# Appendix: Magnetoresistance and Hall effect of a two-band semimetal

## 1. Premises and conventions

A crystal contains electrons of density $n$ and holes of density $p$. The elementary charge is $e>0$, so electrons carry $-e$ and holes $+e$. The following premises hold throughout.

1. Each band is spherical and parabolic, with one valley and a positive effective mass $m$ of its own. The energy $\varepsilon=mv^2/2$ is counted from the band edge, upwards for electrons and downwards for holes.
2. Collisions are described by a relaxation time $\tau(\varepsilon)$ for each band. The bands do not exchange momentum, so each responds to the fields independently and their conductivities add.
3. The carriers are degenerate: the limit $k_BT/\varepsilon_F\to0$ is taken in each band, with $\varepsilon_F$ counted from that band's edge.
4. The motion is semiclassical. Landau quantisation is left out, and $n$, $p$ and $\tau$ do not depend on the magnetic field.
5. The state is steady, isothermal and uniform, and linear in the electric field $\mathbf E$. Generation and recombination at the side faces supply and remove whatever electron–hole pairs flow across the sample, so that the densities stay uniform.

The magnetic field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$. The current density $\mathbf J$ flows along $x$ in a long bar, so $J_y=J_z=0$. The measured quantities are

$$\rho(B)=\frac{E_x}{J_x},\qquad R_H(B)=\frac{E_y}{J_xB},\qquad \frac{\Delta\rho}{\rho_0}=\frac{\rho(B)-\rho(0)}{\rho(0)} .$$

With this convention a positive $R_H$ is the sign of holes, as equation (5) will confirm for $n=0$.

## 2. From the Boltzmann equation to a drift velocity

For carriers of charge $q$ in one band, the stationary Boltzmann equation reads

$$\frac{q}{\hbar}\,(\mathbf E+\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}f=-\frac{f-f_0}{\tau},$$

where $f_0(\varepsilon)$ is the Fermi function and $\hbar\mathbf k=m\mathbf v$. Write the linear response as

$$f=f_0-f_0'(\varepsilon)\,m\,\mathbf v\cdot\mathbf u(\varepsilon),$$

with a vector $\mathbf u$ to be found, proportional to $\mathbf E$.

**Electric term.** Since $\nabla_{\mathbf k}f_0=\hbar\mathbf v f_0'$, this term is $q f_0'\,\mathbf v\cdot\mathbf E$ to first order in $\mathbf E$.

**Magnetic term.** The equilibrium part drops out because $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$. In the response, derivatives of $f_0'$ and of $\mathbf u$ with respect to $\varepsilon$ also give vectors along $\mathbf v$ and drop out. What remains is the derivative of the explicit factor $\mathbf v$:

$$-q f_0'\,(\mathbf v\times\mathbf B)\cdot\mathbf u=-q f_0'\,\mathbf v\cdot(\mathbf B\times\mathbf u)=q f_0'\,\mathbf v\cdot(\mathbf u\times\mathbf B).$$

**Collision term.** The right-hand side is $f_0'\,m\,\mathbf v\cdot\mathbf u/\tau$.

The three terms balance for every direction of $\mathbf v$ if

$$\mathbf u=\frac{q\tau}{m}\left(\mathbf E+\mathbf u\times\mathbf B\right).\tag{1}$$

The current follows by summing $q\mathbf v$ over the occupied states. The angular average of $v_iv_j$ is $v^2\delta_{ij}/3$, and $mv^2=2\varepsilon$. With the density of states $g(\varepsilon)$, spin included,

$$\mathbf J_q=q\int_0^\infty d\varepsilon\,g(\varepsilon)\,(-f_0')\,\frac{2\varepsilon}{3}\,\mathbf u(\varepsilon).$$

In the degenerate limit $-f_0'$ becomes $\delta(\varepsilon-\varepsilon_F)$. Because $g\propto\varepsilon^{1/2}$, the carrier density is

$$N=\int_0^{\varepsilon_F}g\,d\varepsilon=\frac23\,\varepsilon_F\,g(\varepsilon_F).$$

Hence $\mathbf J_q=qN\mathbf u(\varepsilon_F)$, and $\mathbf u(\varepsilon_F)$ is the drift velocity of the band. Define the positive mobilities $\mu_e$ and $\mu_h$ as $e\tau(\varepsilon_F)/m$ of the respective band. Equation (1) then gives

$$\mathbf u_h=\mu_h(\mathbf E+\mathbf u_h\times\mathbf B),\qquad \mathbf u_e=-\mu_e(\mathbf E+\mathbf u_e\times\mathbf B).\tag{2}$$

## 3. Adding the bands and inverting the conductivity

The $z$ components decouple: $J_z=e(n\mu_e+p\mu_h)E_z$, so $J_z=0$ implies $E_z=0$. Vectors in the $xy$ plane are written as complex numbers, $E=E_x+iE_y$ and likewise for $u$ and $J$. The components of $\mathbf u\times\mathbf B$ are $(u_yB,-u_xB)$, which is the complex number $-iBu$. Equations (2) become algebraic and have the solutions

$$u_h=\frac{\mu_hE}{1+i\mu_hB},\qquad u_e=-\frac{\mu_eE}{1-i\mu_eB}.$$

The total current is $J=e(pu_h-nu_e)=SE$, with

$$S=e\left[\frac{p\mu_h}{1+i\mu_hB}+\frac{n\mu_e}{1-i\mu_eB}\right].\tag{3}$$

For a current along $x$, $J=J_x$ is real. Therefore $E/J_x=1/S$, whose real part is $\rho$ and whose imaginary part is $R_HB$. Bringing (3) to a common denominator and inverting gives

$$\frac1S=\frac{1+\mu_e\mu_hB^2+i(\mu_h-\mu_e)B}{e\left[(n\mu_e+p\mu_h)-i\mu_e\mu_h(p-n)B\right]}.$$

Multiply numerator and denominator by the complex conjugate of the square bracket. The coefficient of $\mu_e\mu_hB^2$ in the real part of the new numerator is

$$(n\mu_e+p\mu_h)-(\mu_h-\mu_e)(p-n)=n\mu_h+p\mu_e .$$

The part of the imaginary numerator that is linear in $B$ has the coefficient

$$(\mu_h-\mu_e)(n\mu_e+p\mu_h)+\mu_e\mu_h(p-n)=p\mu_h^2-n\mu_e^2 .$$

The results for arbitrary densities and fields are thus

$$\rho=\frac{n\mu_e+p\mu_h+\mu_e\mu_h(n\mu_h+p\mu_e)B^2}{e\left[(n\mu_e+p\mu_h)^2+\mu_e^2\mu_h^2(p-n)^2B^2\right]},\tag{4}$$

$$R_H=\frac{p\mu_h^2-n\mu_e^2+\mu_e^2\mu_h^2(p-n)B^2}{e\left[(n\mu_e+p\mu_h)^2+\mu_e^2\mu_h^2(p-n)^2B^2\right]}.\tag{5}$$

For $n=0$, equation (5) reduces to $R_H=1/(pe)$, which fixes the sign convention.

At $B=0$, equation (4) gives $\rho_0=1/[e(n\mu_e+p\mu_h)]$. Dividing (4) by $\rho_0$ and subtracting one leaves a numerator proportional to

$$(n\mu_e+p\mu_h)(n\mu_h+p\mu_e)-\mu_e\mu_h(p-n)^2=np(\mu_e+\mu_h)^2 .$$

The magnetoresistance is therefore

$$\frac{\Delta\rho}{\rho_0}=\frac{np\,\mu_e\mu_h(\mu_e+\mu_h)^2B^2}{(n\mu_e+p\mu_h)^2+\mu_e^2\mu_h^2(p-n)^2B^2}.\tag{6}$$

It is non-negative, and it vanishes if either density is zero.

## 4. Compensation: $n=p$

The field-dependent term in the denominators of (5) and (6) vanishes when $n=p$. The remaining factors cancel to give

$$\boxed{\frac{\Delta\rho}{\rho_0}=\mu_e\mu_hB^2,\qquad R_H=\frac{\mu_h-\mu_e}{ne(\mu_e+\mu_h)}}\tag{7}$$

at all fields allowed by the premises. The magnetoresistance does not saturate, and the Hall coefficient does not depend on $B$. Its sign is that of the more mobile carrier, and it vanishes for equal mobilities.

The drift velocities show where the additional resistance comes from. Inserting $E=J_x/S$ for $n=p$ into the solutions of (2) gives

$$u_h=\frac{\mu_h(1-i\mu_eB)J_x}{ne(\mu_e+\mu_h)},\qquad u_e=-\frac{\mu_e(1+i\mu_hB)J_x}{ne(\mu_e+\mu_h)}.$$

The $x$ components are opposite and both contribute to the current. The $y$ components are equal:

$$u_{h,y}=u_{e,y}=-\frac{\mu_e\mu_hBJ_x}{ne(\mu_e+\mu_h)}.$$

Electrons and holes thus drift sideways together. Their transverse charge currents cancel, while their transverse particle currents add. This is the pair flow for which premise 5 provides.

The sideways motion dissipates energy. Taking the scalar product of each equation in (2) with its own drift velocity removes the magnetic force. The dissipated power density is then

$$\mathbf J\cdot\mathbf E=ne\left(\frac{|u_h|^2}{\mu_h}+\frac{|u_e|^2}{\mu_e}\right)=\rho_0J_x^2\left(1+\mu_e\mu_hB^2\right).$$

The first term in the last bracket comes from the motion along $x$, and the second from the common motion along $y$. This second term is the magnetoresistance.

## 5. Unequal densities: $n\ne p$

Define the field at which the two terms in the denominator of (4) are equal:

$$B_s=\frac{n\mu_e+p\mu_h}{|p-n|\,\mu_e\mu_h}.\tag{8}$$

Dividing the numerators and denominators of (4) and (5) by $(n\mu_e+p\mu_h)^2$ gives the same interpolation for both quantities:

$$\rho=\frac{\rho_0+\rho_\infty(B/B_s)^2}{1+(B/B_s)^2},\qquad R_H=\frac{R_0+R_\infty(B/B_s)^2}{1+(B/B_s)^2}.\tag{9}$$

Here $R_0=(p\mu_h^2-n\mu_e^2)/[e(n\mu_e+p\mu_h)^2]$ is the low-field Hall coefficient. The high-field limits are

$$\boxed{\rho_\infty=\frac{n/\mu_e+p/\mu_h}{e(p-n)^2},\qquad R_\infty=\frac{1}{(p-n)e}}\tag{10}$$

At $B=B_s$ each quantity lies halfway between its two limits, so $B_s$ marks the crossover to saturation. As $p-n\to0$ at fixed mobilities and fixed $n>0$, $B_s$ grows without bound, which connects (10) to the unsaturated result (7).

A high-field expansion of (3) confirms the limits by a separate route. To order $1/B^2$,

$$S=e\left[-\frac{i(p-n)}{B}+\frac{1}{B^2}\left(\frac n{\mu_e}+\frac p{\mu_h}\right)+\dots\right].$$

The first term comes from the drift perpendicular to both fields, which is the same for both signs of charge. The second comes from collisions. For $p\ne n$, inversion gives

$$\frac1S=\frac{iB}{e(p-n)}+\frac{n/\mu_e+p/\mu_h}{e(p-n)^2}+\dots,$$

where the omitted terms vanish as $B\to\infty$. The imaginary and real parts reproduce (10). For $p=n$ the first term of $S$ is absent, so the real part of $1/S$ grows as $B^2$, in agreement with (7).

The Hall coefficient can change sign between its limits. Setting the numerator of (5) to zero gives

$$B_z^2=\frac{n\mu_e^2-p\mu_h^2}{\mu_e^2\mu_h^2(p-n)}.\tag{11}$$

A reversal at a non-zero field requires the right-hand side to be positive. This is the case, for example, when holes are in excess but $n\mu_e^2>p\mu_h^2$.

## 6. Numerical illustration: a model antimony crystal at low temperature

The premises of section 1 define an isotropic model for an antimony single crystal at 4 K. The densities $n=p=$ 5 × 10¹⁹ cm⁻³, the mobilities $\mu_e=$ 6 × 10⁴ cm²/(V s) and $\mu_h=$ 4 × 10⁴ cm²/(V s), and the effective mass of 0.2 free-electron masses in both bands are assumed parameters. The results below belong to this model.

Counting the states in a Fermi sphere, spin included, gives $N=k_F^3/(3\pi^2)$ and hence

$$\varepsilon_F=\frac{\hbar^2(3\pi^2N)^{2/3}}{2m}.$$

With $N=n$ this is 247 meV, while $k_BT$ is 0.345 meV. Their ratio $k_BT/\varepsilon_F=$ 0.0014 supports the use of the degenerate limit.

The zero-field resistivity is $\rho_0=$ 1.25 × 10⁻⁸ Ω m. Equation (7) gives the magnetoresistance and the Hall coefficient of the compensated crystal. For comparison, a second crystal has the same $n$ and the same mobilities, but an assumed hole excess of 1 %, that is $(p-n)/n$. Its values follow from (6) and (5).

| $B$ (T) | $\Delta\rho/\rho_0$, $n=p$ | $R_H$ (m³/C), $n=p$ | $\Delta\rho/\rho_0$, hole excess | $R_H$ (m³/C), hole excess |
|---|---|---|---|---|
| 1 | 24.0 | −2.50 × 10⁻⁸ | 24.0 | −1.74 × 10⁻⁸ |
| 9 | 1940 | −2.50 × 10⁻⁸ | 1860 | 5.29 × 10⁻⁷ |

At 1 T the hole excess changes the magnetoresistance by 0.14 %, but it reduces the magnitude of the Hall coefficient by 30.2 %. In this model the Hall coefficient is thus the more sensitive indicator of imperfect compensation at that field.

For the crystal with hole excess, equation (11) places the sign reversal of $R_H$ at 1.86 T, between the two fields of the table. Equation (8) gives $B_s=$ 41.8 T. The high-field limits of the model are $\Delta\rho/\rho_0=$ 4.21 × 10⁴ and $R_\infty=$ 1.25 × 10⁻⁵ m³/C, whereas the magnetoresistance of the compensated crystal continues to grow as $B^2$.

The magnetic field $B$ is varied in the plot of $\Delta\rho/\rho_0$ for the compensated crystal and for hole excesses of 1 % and 10 %, with $n$, $\mu_e$ and $\mu_h$ held at the values above. The compensated curve keeps rising, while the other two bend away from it and level off, at a lower field and a lower value for the larger excess. The vertical line marks $B_s$ for the excess of 1 %, where the crossover to saturation takes place.

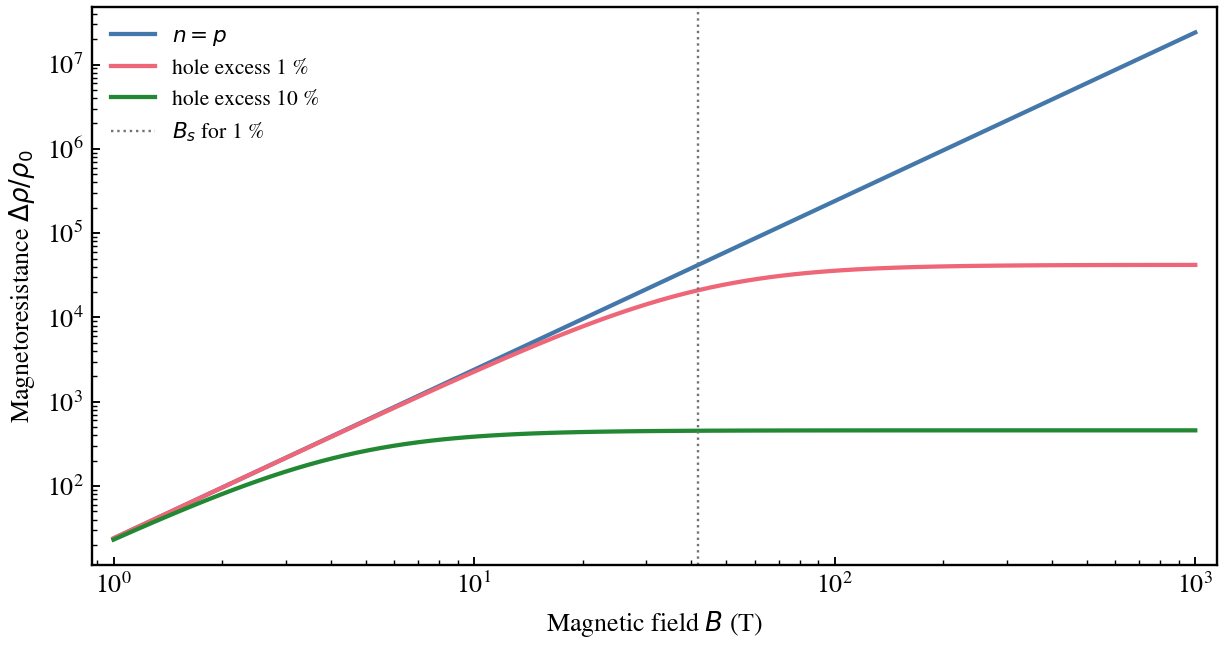

